\section*{The formula and its conventions}

\textbf{Student.} A magnetostrictive film covers one face of a cantilever, and its magnetization is turned from the width to the length. The tip is supposed to move by
\begin{equation}\label{eq:result}
\delta_0=\frac{9}{2}\,\lambda_s\,\frac{L^2t_f}{t_s^2}\,\frac{Y_f}{Y_s}\,\frac{1+\nu_s}{1+\nu_f}.
\end{equation}
I do not see where the $9/2$ comes from, and I distrust the factors $1+\nu$. A film stretched equally in both directions of its plane has the modulus $Y/(1-\nu)$.

\textbf{Lecturer.} We will derive it twice, from the balance of forces and moments and then from energy and a test force. The substrate occupies $0\le x\le L$, $|y|\le b/2$, $|z|\le t_s/2$, and a film of thickness $t_f$ is bonded without slip to the face $z=t_s/2$. The subscripts $f$ and $s$ mean film and substrate, except in $\lambda_s$, the saturation magnetostriction. Each layer is homogeneous, isotropic and linearly elastic, with Young's modulus $Y>0$, Poisson ratio $-1<\nu<1/2$ and shear modulus
\begin{equation}\label{eq:G}
G=\frac{Y}{2(1+\nu)},
\end{equation}
all independent of the magnetization. Strains are linear in the displacement gradients. The displacement along $z$ is $w$, and $\delta$ is the change of $-w$ at the centre of the tip, so a positive $\delta$ moves the tip away from the film side. The symbol $\delta_0$ is its value for a thin film.

\textbf{Student.} What about the support? A rigid clamp would keep the root section straight.

\textbf{Lecturer.} We treat a freely bending cantilever. Its support fixes the position and orientation of the plate at the centre of the root and leaves the section free to curve across the width, so it removes rigid motion and exerts no load. The magnetization is uniform and saturated along a prescribed unit vector $\mathbf m$ in the film plane, and no magnetic force or torque on the body is included. A free piece of the film would take the strain
\begin{equation}\label{eq:free}
\varepsilon^*=\frac32\,\lambda_s\left(\mathbf m\mathbf m-\frac13\,\mathbf 1\right),
\end{equation}
where $\mathbf m\mathbf m$ has the components $m_im_j$ and $\mathbf 1$ is the unit tensor. This defines $\lambda_s$: the free strain is $\lambda_s$ along $\mathbf m$ and $-\lambda_s/2$ in each perpendicular direction.

\textbf{Student.} That strain is counted from some reference state, and the film may also be stressed from its deposition. Neither appears in Eq.~\eqref{eq:result}.

\textbf{Lecturer.} The equations are linear, so we subtract the state with $\mathbf m$ along $y$ from the state with $\mathbf m$ along $x$, and every source of stress that is independent of $\mathbf m$ cancels. What remains of the free strain is
\begin{equation}\label{eq:source}
\Delta\varepsilon^*_{xx}=\eta,\qquad \Delta\varepsilon^*_{yy}=-\eta,\qquad \eta=\frac32\,\lambda_s,
\end{equation}
with all other components zero. Along the length the free strain goes from $-\lambda_s/2$ to $\lambda_s$, and across the width it does the reverse. The two changes of strain are equal in size and opposite in sign, which is a pure shear.

\section*{First route: balance of forces and moments}

\textbf{Lecturer.} In this route stresses, strains and displacements denote changes caused by the rotation. I take the normals of the plate to stay straight and normal, set $\sigma_{zz}=0$, and take the strains to be independent of $x$ and $y$. Then
\begin{equation}\label{eq:kin}
\varepsilon_{xx}=a_x+\kappa_xz,\qquad \varepsilon_{yy}=a_y+\kappa_yz,
\end{equation}
where $a_x$ and $a_y$ are the strains of the plane $z=0$, and $\kappa_x=-\partial^2w/\partial x^2$ and $\kappa_y=-\partial^2w/\partial y^2$ are the curvatures. There is no twist, because Eq.~\eqref{eq:source} has no $xy$ component. The edges carry no force and no moment per unit length, and uniformity carries these conditions into the interior:
\begin{equation}\label{eq:balance}
\int\sigma_{xx}\,dz=\int z\,\sigma_{xx}\,dz=\int\sigma_{yy}\,dz=\int z\,\sigma_{yy}\,dz=0.
\end{equation}
The integrals run through both layers.

\textbf{Student.} On a free edge the traction should vanish at every point. You have set its integrals to zero.

\textbf{Lecturer.} That replacement is a premise of this route. The leftover edge tractions have no force and no moment, so by Saint-Venant's principle they act within a border whose width is of the order of the plate thickness. I take $t_s+t_f$ small compared with $b$ and $L$ and leave that border out.

Now let $\chi$ be 1 in the film and 0 in the substrate. Hooke's law for plane stress reads
\begin{equation}\label{eq:hooke}
\varepsilon_{xx}-\eta\chi=\frac{\sigma_{xx}-\nu\sigma_{yy}}{Y},\qquad
\varepsilon_{yy}+\eta\chi=\frac{\sigma_{yy}-\nu\sigma_{xx}}{Y}.
\end{equation}
Adding and subtracting the two gives
\begin{equation}\label{eq:sum}
\sigma_{xx}+\sigma_{yy}=\frac{Y}{1-\nu}\,(\varepsilon_{xx}+\varepsilon_{yy}),
\end{equation}
\begin{equation}\label{eq:diff}
\sigma_{xx}-\sigma_{yy}=\frac{Y}{1+\nu}\,(\varepsilon_{xx}-\varepsilon_{yy}-2\eta\chi).
\end{equation}

\textbf{Student.} There is my modulus, in Eq.~\eqref{eq:sum}. You cannot guess it away, especially when the two layers have different Poisson ratios.

\textbf{Lecturer.} No guess is needed. The sum $s(z)=\varepsilon_{xx}+\varepsilon_{yy}$ is linear in $z$, and by Eq.~\eqref{eq:balance} the stress $\sigma_{xx}+\sigma_{yy}$ integrates to zero against both 1 and $z$. Therefore
\begin{equation}\label{eq:positive}
0=\int s\,(\sigma_{xx}+\sigma_{yy})\,dz=\int\frac{Y}{1-\nu}\,s^2\,dz.
\end{equation}
The weight is positive in both layers, so $s=0$ throughout, and your modulus multiplies a zero. We may write $a_x=-a_y=a$ and $\kappa_x=-\kappa_y=\kappa$, and Eq.~\eqref{eq:diff} becomes
\begin{equation}\label{eq:stress}
\sigma_{xx}=-\sigma_{yy}=2G\,(a+\kappa z-\eta\chi).
\end{equation}
Each layer enters through its shear modulus, which accounts for both factors $1+\nu$.

Two unknowns remain. The middle of the film lies at $z_f=(t_s+t_f)/2$, and the mean elastic strain of the film along $x$ is
\begin{equation}\label{eq:r}
r=a+\kappa z_f-\eta.
\end{equation}
Inserting Eq.~\eqref{eq:stress} into the force and moment conditions gives
\begin{equation}\label{eq:two}
G_st_s\,a+G_ft_f\,r=0,\qquad
\frac{G_st_s^3+G_ft_f^3}{12}\,\kappa+G_ft_fz_f\,r=0.
\end{equation}
With the ratios $n=G_f/G_s$ and $h=t_f/t_s$ these read
\begin{equation}\label{eq:ak}
a=-nh\,r,\qquad \kappa=-\frac{6nh(1+h)}{t_s(1+nh^3)}\,r.
\end{equation}
Put both into Eq.~\eqref{eq:r} and collect the terms in $r$:
\begin{equation}
r\left[1+nh+\frac{3nh(1+h)^2}{1+nh^3}\right]=-\eta.
\end{equation}
Multiplying out, we find
\begin{equation}\label{eq:kappa}
r=-\frac{\eta\,(1+nh^3)}{Q},\qquad \kappa=\frac{6\eta\,nh(1+h)}{t_s\,Q},
\end{equation}
where
\begin{equation}\label{eq:Q}
Q=1+4nh+6nh^2+4nh^3+n^2h^4.
\end{equation}
The curvatures are equal and opposite, so with the conditions at the support the change of shape is the saddle
\begin{equation}\label{eq:saddle}
w=-\frac{\kappa}{2}\,(x^2-y^2).
\end{equation}
At the centre of the tip $\delta=\kappa L^2/2$. Since $\eta=3\lambda_s/2$ and $n=Y_f(1+\nu_s)/[Y_s(1+\nu_f)]$, this is
\begin{equation}\label{eq:finite}
\delta=\frac92\,\lambda_s\,\frac{L^2t_f}{t_s^2}\,n\,\frac{1+h}{Q}=\delta_0\,F,\qquad F=\frac{1+h}{Q}.
\end{equation}

\textbf{Student.} That is Eq.~\eqref{eq:result} times an extra factor. How thin must the film be before I may drop it?

\textbf{Lecturer.} By Eq.~\eqref{eq:Q}, $F$ tends to 1 when both $h\ll1$ and $nh\ll1$. The film must be thin, and its shear stiffness $G_ft_f$ must be small compared with $G_st_s$. At fixed $n$,
\begin{equation}\label{eq:series}
F=1+(1-4n)\,h+O(h^2).
\end{equation}
In the thin limit you can also read off the number. The free strain supplies $3/2$. The lever arm $t_s/2$, divided by the second moment $t_s^3/12$ of the substrate thickness, supplies 6. Integrating the curvature twice supplies $1/2$, and the product is $9/2$.

\textbf{Student.} You measured that lever arm from the middle of the substrate. Have you assumed that the middle plane is unstrained?

\textbf{Lecturer.} No, its strain $a$ was kept as an unknown, and with zero net force the moment is the same about any plane. In the thin limit $r=-\eta$, so Eq.~\eqref{eq:ak} gives $a=nh\eta$ and $\kappa=6nh\eta/t_s$. The strain $a+\kappa z$ then vanishes at $z=-t_s/6$, two thirds of the substrate thickness below the film. The value $r=-\eta$ also fixes the sense of the motion. For $\lambda_s>0$ the film is prevented from lengthening, its stress changes by $\sigma_{xx}=-2G_f\eta$, and it stretches the face it is bonded to, so the tip moves away from the film side.

\section*{Second route: energy and reciprocity}

\textbf{Student.} If you now minimize an energy over the same four constants, you will recover the same balance equations. I would not call that independent.

\textbf{Lecturer.} I will use no trial shape, and I will not solve for the stress caused by the rotation. Instead I will find how much magnetoelastic energy a force at the tip puts into the film. Take the energy density
\begin{equation}\label{eq:U}
U=\frac12\,\varepsilon:C:\varepsilon+B\left(\mathbf m\cdot\varepsilon\cdot\mathbf m-\frac13\operatorname{tr}\varepsilon\right),
\end{equation}
where $C$ is the elastic tensor of the layer, the colon denotes contraction over two indices, and the coupling term with the constant $B$ is present in the film and absent in the substrate. The stress is
\begin{equation}
\sigma=\frac{\partial U}{\partial\varepsilon}=C:\varepsilon+B\left(\mathbf m\mathbf m-\frac13\,\mathbf 1\right).
\end{equation}
In a free piece of film it vanishes. The tensor in brackets is traceless, and an isotropic $C$ multiplies a traceless strain by $2G_f$, so the free strain is that tensor times $-B/(2G_f)$. Comparison with the definition \eqref{eq:free} gives
\begin{equation}\label{eq:B}
B=-3G_f\lambda_s=-\frac32\,\lambda_s\,\frac{Y_f}{1+\nu_f}.
\end{equation}

For two displacement fields $\mathbf u$ and $\mathbf v$ of the whole body, define
\begin{equation}\label{eq:K}
K(\mathbf u,\mathbf v)=\int\varepsilon(\mathbf u):C:\varepsilon(\mathbf v)\,dV=K(\mathbf v,\mathbf u).
\end{equation}
The symmetry follows from $C_{ijkl}=C_{klij}$. In equilibrium the total energy is stationary under every added displacement $\mathbf v$, so the equilibrium field $\mathbf u_{\mathbf m}$ for a given magnetization obeys
\begin{equation}
K(\mathbf u_{\mathbf m},\mathbf v)+B\int_{\mathrm{film}}\left[\mathbf m\cdot\varepsilon(\mathbf v)\cdot\mathbf m-\frac13\operatorname{tr}\varepsilon(\mathbf v)\right]dV=0.
\end{equation}
Write this for $\mathbf m$ along $x$ and for $\mathbf m$ along $y$, and subtract. The trace cancels, and the displacement $\mathbf u$ caused by the rotation satisfies
\begin{equation}\label{eq:weak}
K(\mathbf u,\mathbf v)=-B\int_{\mathrm{film}}\left[\varepsilon_{xx}(\mathbf v)-\varepsilon_{yy}(\mathbf v)\right]dV
\end{equation}
for every $\mathbf v$.

\textbf{Student.} That is still a three-dimensional problem for an unknown field. How do you get a deflection without solving it?

\textbf{Lecturer.} By choosing $\mathbf v$ well. Consider a test problem, marked by primes, in which the same body has $B=0$ and carries a force $P$ along $-z$ on its tip face. A force $P$ along $+z$ and a couple of size $PL$ on the root face hold it in balance. Write the work of these loads on a displacement $\mathbf v$ as $P\,d(\mathbf v)$. Because the loads balance, $d$ vanishes for a rigid motion. It is the deflection conjugate to $P$, measured relative to the root, and in this route I define $\delta=d(\mathbf u)$.

The principle of virtual work for the test problem says
\begin{equation}\label{eq:test}
K(\mathbf u',\mathbf v)=P\,d(\mathbf v).
\end{equation}
Choose $\mathbf v=\mathbf u$ here and $\mathbf v=\mathbf u'$ in Eq.~\eqref{eq:weak}. The left sides are equal by Eq.~\eqref{eq:K}, and hence
\begin{equation}\label{eq:recip}
P\,\delta=-B\int_{\mathrm{film}}\left(\varepsilon'_{xx}-\varepsilon'_{yy}\right)dV.
\end{equation}
This is Betti's reciprocal theorem for our problem. The right side is minus the change of coupling energy when the magnetization is turned in a film held at the test strain.

\textbf{Student.} You have not yet used the thinness of the film.

\textbf{Lecturer.} It enters now. I take the test field to be that of the bare substrate, and I let the film carry the in-plane strain of the surface $z=t_s/2$ over its whole area. I distribute the end loads as in Saint-Venant's flexure solution for a prismatic bar, whose normal stresses are
\begin{equation}\label{eq:flex}
\sigma'_{xx}=\frac{P\,(L-x)\,z}{I},\qquad \sigma'_{yy}=\sigma'_{zz}=0,\qquad I=\frac{b\,t_s^3}{12}.
\end{equation}
Its shear stresses are independent of $x$ and produce no normal strain. Hooke's law gives $\varepsilon'_{xx}=\sigma'_{xx}/Y_s$ and $\varepsilon'_{yy}=-\nu_s\sigma'_{xx}/Y_s$, so at the surface
\begin{equation}\label{eq:surface}
\varepsilon'_{xx}-\varepsilon'_{yy}=\frac{6\,(1+\nu_s)\,P\,(L-x)}{Y_s\,b\,t_s^2}.
\end{equation}
The volume element of the film is $b\,t_f\,dx$. Both $P$ and $b$ cancel from Eq.~\eqref{eq:recip}, which leaves
\begin{equation}\label{eq:second}
\delta=-\frac{6B\,t_f(1+\nu_s)}{Y_st_s^2}\int_0^L(L-x)\,dx=-\frac{3B\,t_fL^2(1+\nu_s)}{Y_st_s^2}.
\end{equation}
Inserting $B$ from Eq.~\eqref{eq:B}, we obtain
\begin{equation}
\delta=\frac92\,\lambda_s\,\frac{L^2t_f}{t_s^2}\,\frac{Y_f}{Y_s}\,\frac{1+\nu_s}{1+\nu_f}=\delta_0,
\end{equation}
which is Eq.~\eqref{eq:result} with the same sign.

\textbf{Student.} You discarded the stiffness of the film in the test problem, and yet $Y_f$ is in the answer. And where does $1+\nu_s$ come from, if there is no saddle?

\textbf{Lecturer.} The film modulus came in through $B$. By Eq.~\eqref{eq:second}, the deflection of a given substrate determines the product $Bt_f$, and converting that to $\lambda_s$ requires $G_f$ and $t_f$. The integral in Eq.~\eqref{eq:recip} is already proportional to $t_f$, so a change of the test strain in proportion to $t_f$ contributes at order $t_f^2$, the order at which $F$ enters Eq.~\eqref{eq:finite}. As for the substrate, the test force stretches its surface along the length, and the strain across the width is $-\nu_s$ times that stretch. The coupling responds to the difference of these strains, so the stretch contributes the 1 and the transverse strain contributes the $\nu_s$.

\textbf{Student.} One more objection. Your $d$ is a weighted integral over the end faces, while the first route used the centre of the tip. Are you comparing the same quantity?

\textbf{Lecturer.} Evaluate $d$ on the displacement of the first route. The test load has normal tractions on the root face, where that displacement has no axial component, so they do no work. It has none on the tip face, where $\sigma'_{xx}=0$. Its shear tractions on the two faces are equal and opposite point by point, so they work on the difference between the transverse displacements of the faces. By Eqs.~\eqref{eq:kin} and \eqref{eq:saddle} that difference is a uniform translation $\kappa L^2/2$ along $-z$. Thus $d=\kappa L^2/2$, and the two definitions agree on this field.

\section*{What each route assumes}

\textbf{Student.} Then the agreement cannot test a premise that both routes share. Which premises are shared, and which are separate?

\textbf{Lecturer.} Both use linear elasticity with linear strains, homogeneous isotropic layers bonded without slip, and elastic constants independent of $\mathbf m$. Both use the free strain \eqref{eq:free}, a magnetization saturated in each of two prescribed directions, no magnetic force or torque, and a support that lets the plate curve across its width.

The first route adds a form for the deformation: straight normals, plane stress, and strains uniform over the area. It imposes the edge conditions on forces and moments, with a total thickness small compared with $b$ and $L$. It places no restriction on $t_f/t_s$ until the last step, and for that reason it yields the factor $F$.

The second route assumes no form for the deformation caused by the rotation. It needs the energy density \eqref{eq:U}, whose elastic part gives the symmetry of $K$, and it defines the deflection by the work of the test load. To evaluate Eq.~\eqref{eq:recip} it takes the flexure field of the bare substrate and a film that follows the surface, so it yields the term of first order in $t_f$.

\textbf{Student.} Does the second route gain anything in return for losing $F$?

\textbf{Lecturer.} It does not need the film to cover the whole length. If the film spans the width but extends from the root to $x=\ell$, the integral in Eq.~\eqref{eq:second} stops at $\ell$, and
\begin{equation}\label{eq:partial}
d(\mathbf u)=\delta_0\,\frac{\ell}{L}\left(2-\frac{\ell}{L}\right).
\end{equation}
A film on the half nearest the root therefore gives three quarters of the value of $d$ for full coverage.

\textbf{Student.} And does free bending matter, or is it a convenience?

\textbf{Lecturer.} It changes the coefficient. Suppose that a constraint which does no work holds the curvature across the width at zero along the whole length. Equation~\eqref{eq:recip} still holds, with a test field that obeys the same constraint. That field is cylindrical bending, with $\varepsilon'_{yy}=0$ and $\sigma'_{yy}=\nu_s\sigma'_{xx}$, while the bending moment fixes the same $\sigma'_{xx}$ as before. Then $\varepsilon'_{xx}=(1-\nu_s^2)\,\sigma'_{xx}/Y_s$, so $1-\nu_s^2$ replaces $1+\nu_s$ in Eq.~\eqref{eq:surface}, and the thin-film deflection becomes
\begin{equation}\label{eq:cyl}
\delta_{\mathrm{cyl}}=(1-\nu_s)\,\delta_0.
\end{equation}

\section*{A model FeGa film on silicon}

\textbf{Student.} I want to apply this to FeGa on silicon, but silicon is a cubic crystal with three elastic constants. That breaks a shared premise.

\textbf{Lecturer.} Take a (001) plate with its length along [100] or [110]. By the fourfold symmetry about $z$, an equal biaxial strain produces an equal biaxial stress, with a positive modulus, so the argument of Eq.~\eqref{eq:positive} stands. We then need the response to the strain $\varepsilon_{xx}=-\varepsilon_{yy}=e$. With $x$ along [100], the stress is $\sigma_{xx}=-\sigma_{yy}=(C_{11}-C_{12})\,e$. With $x$ along [110], the same strain is the tensor shear $\varepsilon_{12}=e$ in the cube axes. It produces $\sigma_{12}=2C_{44}\,e$, which in the axes of the beam is $\sigma_{xx}=-\sigma_{yy}=2C_{44}\,e$. In both cases $\sigma_{zz}=0$, so Eq.~\eqref{eq:stress} and the rest of the first route hold with
\begin{equation}\label{eq:cubic}
\frac{Y_s}{1+\nu_s}=2G_s\;\longrightarrow\;
\begin{cases}
C_{11}-C_{12}, & \text{length along [100]},\\
2C_{44}, & \text{length along [110]}.
\end{cases}
\end{equation}

For silicon the compiled values (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. Represent the FeGa layer by an isotropic model film with the assumed parameters $\lambda_s=$ 100 ppm, $Y_f=$ 80 GPa and $\nu_f=$ 0.3. These give $2G_f=$ 61.5 GPa and $B=$ −9.23 MPa. Take $L=$ 1 mm, $b=$ 100 $\mu$m, $t_s=$ 10 $\mu$m and $t_f=$ 100 nm, so that $h=$ 0.010. Equations~\eqref{eq:result}, \eqref{eq:finite} and \eqref{eq:cubic} give the following values for this model.

\begin{center}
\begin{tabular}{lccccc}
\hline
Length along & $2G_s$ (GPa) & $n$ & $\delta_0$ (nm) & $F$ & $\delta$ (nm)\\
\hline
{[100]} & 101.7 & 0.605 & 272 & 0.986 & 268\\
{[110]} & 159.0 & 0.387 & 174 & 0.994 & 173\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} So in this model the direction in which I cut the beam matters more than the thin-film approximation.

\textbf{Lecturer.} Yes. The factor $F$ lowers the deflection by 1.4 percent along [100] and by 0.56 percent along [110]. The thin-film deflections of the two beams stand in the ratio
\begin{equation}
\frac{\delta_0^{[100]}}{\delta_0^{[110]}}=\frac{2C_{44}}{C_{11}-C_{12}},
\end{equation}
from which the film parameters and the dimensions cancel. With the compiled constants of silicon, the [100] beam deflects 1.56 times as far as the [110] beam.

The deflection $\delta$ of each beam bends away from its straight line $\delta_0$ as the film thickens, as you see in the plot against $t_f$ for the same model film with $L=$ 1 mm and $t_s=$ 10 $\mu$m. The [100] curve crosses the thin-film line of the [110] beam at $t_f=$ 2.8 $\mu$m. Only at that thickness does the factor $F$ take as much from $\delta_0^{[100]}$ as cutting the beam along [110] does.

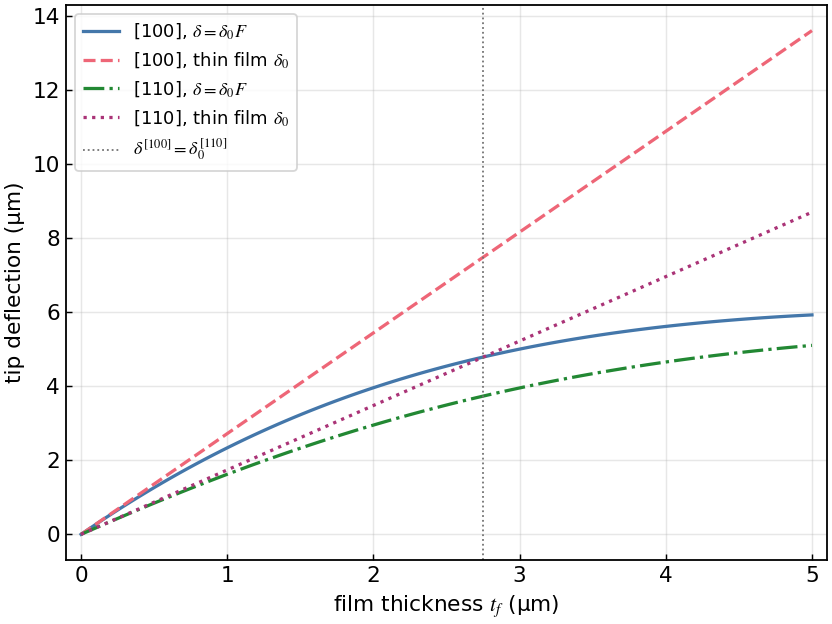

